Polyakov's 2 + ε expansion of the nonlinear sigma model

Conventions

The field n(x) is a unit vector with N ≥ 2 real components in d = 2 + ε dimensions. Its statistical weight is exp(−A), with

A = (1/2g) ∫ dᵈx Σ_μ (∂_μ n)².

For a classical magnet with energy (ρ/2) ∫ dᵈx Σ_μ (∂_μ n)² at temperature T, g = k_B T/ρ, where ρ is the stiffness. Wavenumbers run up to a cutoff Λ. Renormalisation removes thin shells of wavenumber from the top, so after a flow time l the cutoff is Λ_l = Λ e^(−l). The dimensionless coupling, or reduced temperature, is t = g Λ_l^ε. A growing l means a growing length. K_d is the surface of the unit sphere in d dimensions divided by (2π)ᵈ, so K₂ = 1/(2π).

Terms with more than two gradients are dropped throughout, and the flow is kept to one loop, the first correction in t.

Problem 1. Coordinates for a twisted state

Impose a slow twist of wavenumber q along x₁ in the plane of the first two components. Find the action and the integration measure for fluctuations about it.

Solution. Let s be the vector of the remaining N − 2 components, and let α be the fluctuation of the angle in the twist plane:

n = ( √(1−s²) cos(q x₁ + α), √(1−s²) sin(q x₁ + α), s ).

The first two components have the squared gradient (1−s²)(∂_μ α + q δ_μ1)² + (∂_μ √(1−s²))². Since ∂_μ √(1−s²) = −(s·∂_μ s)/√(1−s²),

(∂_μ n)² = (1−s²)(∂_μ α + q δ_μ1)² + (∂_μ s)² + (s·∂_μ s)²/(1−s²).

The same formula gives the metric on the sphere. Its α part is 1−s². Its s part is the matrix 1 + s sᵀ/(1−s²), with determinant 1 + s²/(1−s²) = 1/(1−s²). The product of the two is 1, so the measure is dα ds with no extra weight.

For N = 2 there is no s, and the action is quadratic in α.

Problem 2. One shell of fluctuations

Integrate out the modes with Λe^(−dl) < k < Λ and find the new coefficient of the twist energy.

Solution. To second order in α and s,

A = (1/2g) ∫ dᵈx [ q² + (∂α)² + (∂s)² − q² s² ].

The term linear in α, 2q ∂₁α, integrates to zero for periodic α. The twist has no effect on the α modes at this order. It lowers the cost of each of the N − 2 modes that leave the twist plane, from k² to k² − q².

Each real Gaussian mode adds half the logarithm of its cost to the free energy. In units of k_B T and per volume, the part that depends on q is

f(q) = q²/(2g) + ((N−2)/2) ∫_shell dᵈk/(2π)ᵈ ln(k² − q²), for q below the shell.

The derivative of ln(k² − q²) with respect to q² is −1/k² at q = 0. The coefficient of q²/2 is therefore

1/g′ = 1/g − (N−2) ∫_shell dᵈk/(2π)ᵈ 1/k² = 1/g − (N−2) K_d Λ^ε dl.

To see the order of the omitted terms, replace s by √g s and α by √g α. The cubic vertex then carries q√g and the quartic vertices carry g. The cubic vertex enters in pairs, so both kinds change 1/g′ at order g, one order beyond the term kept.

Problem 3. Flow equation, fixed point and ν

Turn the shell result into a flow for t. Find the fixed point for ε > 0 and N > 2, and the exponent ν defined by ξ ∝ (t₀ − t*)^(−ν) for a starting coupling t₀ just above t*.

Solution. The shell result reads d(1/g)/dl = −(N−2) K_d Λ_l^ε, or dg/dl = (N−2) K_d Λ_l^ε g². In t = gΛ_l^ε the factor Λ_l^ε contributes −εt, so

dt/dl = −ε t + (N−2) K_d t².

At the fixed point t is of order ε. Replacing K_d by K₂ = 1/(2π) then changes the right-hand side at order ε³, which is beyond the order kept:

dt/dl = −ε t + (N−2) t²/(2π).

The nonzero root is

t* = 2πε/(N−2).

The slope of the right-hand side there is −ε + (N−2)t*/π = −ε + 2ε = ε. A small deviation grows as e^(εl).

The inverse coupling obeys a linear equation, whose solution is

1/t(l) = 1/t* + (1/t₀ − 1/t*) e^(εl).

Choose a fixed t₁ > t₀ > t*. At coupling t₁ the correlation length is a fixed multiple of the current cutoff length, so ξ is proportional to e^(l₁)/Λ, where t(l₁) = t₁:

e^(l₁) = [ (1/t* − 1/t₁)/(1/t* − 1/t₀) ]^(1/ε).

As t₀ approaches t* this diverges as (t₀ − t*)^(−1/ε). Hence

1/ν = ε + O(ε²).

The correction has order ε² because a t³ term in the flow changes the slope at t* by that order.

Problem 4. Shrinking of the spin and η

Find how a shell reduces the slow part of n and of the product n_i n_j. Deduce η, defined at the fixed point by ⟨n(0)·n(r)⟩ ∝ r^(−(d−2+η)).

Solution. Let m be the slow unit vector and φ the shell fluctuation perpendicular to it, with N − 1 components:

n = √(1−φ²) m + φ.

Each component has the variance c = g ∫_shell dᵈk/(2π)ᵈ 1/k² = K_d t dl. To first order in c,

⟨n⟩ = [1 − (N−1)c/2] m,

⟨n_i n_j⟩ = [1 − (N−1)c] m_i m_j + c(δ_ij − m_i m_j) = (1 − Nc) m_i m_j + c δ_ij.

The two-point function contains two spins. Take the shells as smoothly bounded, and drop their correlation between points farther apart than the shell's wavelength. Removing the modes from Λ down to 1/r then gives the factor

exp[ −(N−1) ∫ K_d t dl ], with l from 0 to ln(Λr).

At t = t* and leading order in ε this is proportional to r^(−(N−1)ε/(N−2)). The remaining correlation is taken at a separation of one cutoff length and at coupling t*, so it does not depend on r. Comparing exponents,

ε + η = (N−1)ε/(N−2), so η = ε/(N−2) + O(ε²).

Problem 5. Check at large N

For N → ∞ at fixed Ng, the constraint n² = 1 is imposed by a uniform saddle-point value 1/ξ² added to k² in the disordered phase. Compare t* and ν with this limit for 0 < ε < 2, and find ξ in d = 2.

Solution. Each of the N components has the variance g ∫ dᵈk/(2π)ᵈ 1/(k² + ξ^(−2)), and the variances add up to 1:

1/(Ng) = ∫ dᵈk/(2π)ᵈ 1/(k² + ξ^(−2)).

At the critical coupling ξ is infinite, and the integral is K_d Λ^ε/ε. Hence t_c = ε/(N K_d), which is 2πε/N at leading order in ε. This is the limit of t*.

Subtracting the equation from its critical form gives

1/(Ng_c) − 1/(Ng) = K_d ∫ dk k^(ε−1)/(1 + k²ξ²).

With z = kξ the right-hand side becomes ξ^(−ε) times an integral over z that converges for 0 < ε < 2 as Λξ → ∞. So ξ ∝ (g − g_c)^(−1/ε) and 1/ν = ε, in agreement with Problem 3.

In d = 2 the integral is ln(1 + Λ²ξ²)/(4π), so

ξ = Λ^(−1) √( exp(4π/(Ng)) − 1 ).

For small Ng this tends to Λ^(−1) exp(2π/(Ng)).

Problem 6. Two dimensions

Solve the flow at d = 2. Then add a weak easy-plane energy (κ/2) ∫ d²x n_z² and find how κ changes with scale for N = 3.

Solution. With ε = 0, t = g = k_B T/ρ, and the flow integrates to

1/t(l) = 1/t₀ − (N−2) l/(2π).

Multiplying by k_B T and setting l = ln(Λ/k) gives the stiffness at wavenumber k:

ρ(k) = ρ₀ − (N−2) (k_B T/2π) ln(Λ/k).

For N > 2 the coupling t falls towards larger k. Followed in that direction without a cutoff, it tends to zero as 2π/[(N−2) ln k]: the model is asymptotically free. Towards small k the one-loop coupling diverges at the length

ξ₁ = Λ^(−1) exp[ 2π/((N−2)t₀) ],

whose large-N form agrees with Problem 5.

For N = 2 the coupling does not run. With a single-valued α, and hence no vortices, this holds to all orders in t, because the action of Problem 1 is quadratic.

For the anisotropy, Problem 4 gives ⟨n_z²⟩ = (1 − Nc) m_z² + c. The constant c does not depend on direction. To first order in κ,

d ln κ/dl = −N t/(2π), while d ln ρ/dl = −(N−2) t/(2π).

For N = 3 these combine to κ/κ₀ = (ρ/ρ₀)³. The anisotropy length λ = √(ρ/κ) therefore grows as the stiffness falls:

λ(l) = λ₀ ρ₀/ρ(l).

Problem 7. A model monolayer for CrCl₃

Represent the monolayer by classical spins of assumed length S = 1.5 on an assumed honeycomb lattice with energy

E = −J Σ S_i·S_j + D Σ (S_i^z)².

The first sum counts each nearest-neighbour bond once. Assumed parameters are J = 1 meV, D = 0.001 meV and lattice constant a = 0.6 nm. Find ρ₀, λ₀ and a cutoff.

Solution. The three bonds δ from one site have length b = a/√3. They obey Σ δ = 0 and Σ (q·δ)² = (3/2) b² q². A twist of wavenumber q costs JS² Σ [1 − cos(q·δ)] per cell, which is (3/4) JS² b² q² at second order. A relative angle between the two sublattices would couple linearly to Σ q·δ = 0, so it does not relax this energy.

The cell area is Ω = (√3/2)a² = (3√3/2)b². Equating the cost to ρ₀q²Ω/2 gives

ρ₀ = JS²/√3 = 1.30 meV.

Two spins per cell give the anisotropy energy density 2DS² n_z²/Ω. Thus κ₀ = 4DS²/Ω and

λ₀ = √(ρ₀/κ₀) = a √(J/(8D)) = 6.71 nm.

The cutoff is an assumption of the model: a disc of wavenumbers that holds one mode per cell. From πΛ²/(2π)² = 1/Ω,

Λ = √(4π/Ω) = 6.35 nm⁻¹.

Problem 8. Scale-dependent stiffness above the anisotropy crossover

For the model monolayer at 5 K and 10 K, find the stiffness at length L = 1/k, and the length L* at which the flow with N = 3 ends. "Above the crossover" means wavenumbers k > 1/L*.

Solution. Take the twist in the easy plane, so that the one out-of-plane component is s = n_z. The anisotropy changes the cost of this mode from k² − q² to k² − q² + 1/λ². The shell at k then reduces the stiffness by the isotropic amount times

1/(1 + w), with w = (L/λ)².

The crossover is defined by w = 1, where the shell has half its isotropic effect. For L < L* we use the isotropic flow, which sets w to zero in this factor:

ρ(L) = ρ₀ − (k_B T/2π) ln(ΛL).

With λ from Problem 6, w = [Lρ(L)/(λ₀ρ₀)]². The results are:

L = 1 nm
  5 K: ρ = 1.17 meV, w = 0.018
  10 K: ρ = 1.05 meV, w = 0.014

L = 2 nm
  5 K: ρ = 1.12 meV, w = 0.067
  10 K: ρ = 0.950 meV, w = 0.048

L = 4 nm
  5 K: ρ = 1.08 meV, w = 0.24
  10 K: ρ = 0.855 meV, w = 0.15

Each doubling of L removes (k_B T/2π) ln 2 from the stiffness: 0.0475 meV at 5 K and 0.0951 meV at 10 K.

The crossover condition is L* = λ₀ρ₀/ρ(L*). With l* = ln(ΛL*) and t₀ = k_B T/ρ₀ it becomes

l* + ln[1 − t₀ l*/(2π)] = ln(Λλ₀).

The derivative of the left-hand side with respect to l* is 1 − t(l*)/(2π). It is positive while t < 2π, so the root in that range is the first crossing met from short lengths. The roots give:

5 K: L* = 8.50 nm, ρ(L*) = 1.03 meV, ρ(L*)/ρ₀ = 0.789, t(L*)/(2π) = 0.0669
10 K: L* = 12.5 nm, ρ(L*) = 0.700 meV, ρ(L*)/ρ₀ = 0.539, t(L*)/(2π) = 0.196

The higher temperature has the longer L*, because the fluctuations weaken the anisotropy faster than the stiffness. At 10 K the length ξ₁ of the isotropic model is 2050 nm. It exceeds L*, so the anisotropy ends the N = 3 flow before the one-loop coupling diverges.

If the flow is switched from N = 3 to N = 2 at L*, without vortices, the stiffness keeps the value ρ(L*) at all larger lengths. The logarithmic decrease of the model's stiffness then belongs to the range Λ > k > 1/L*.

The length L runs along a logarithmic axis in the plot of the stiffness ρ(L) at 5 K and 10 K, with ρ₀ = 1.30 meV and λ₀ = 6.71 nm held fixed and the flow switched from N = 3 to N = 2 at L*, without vortices. Each curve falls in a straight line up to its L* and is level beyond it. At the higher temperature the fall is steeper and continues to a longer length.

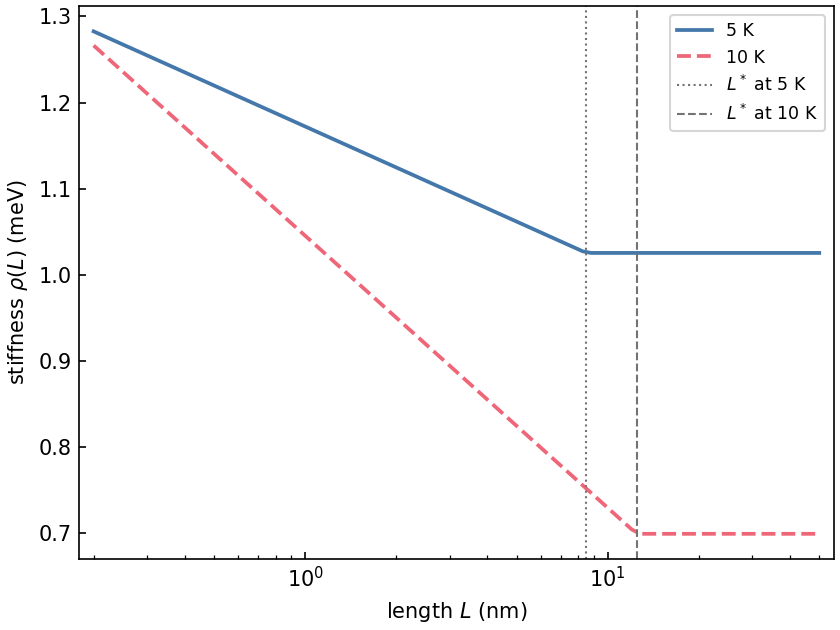

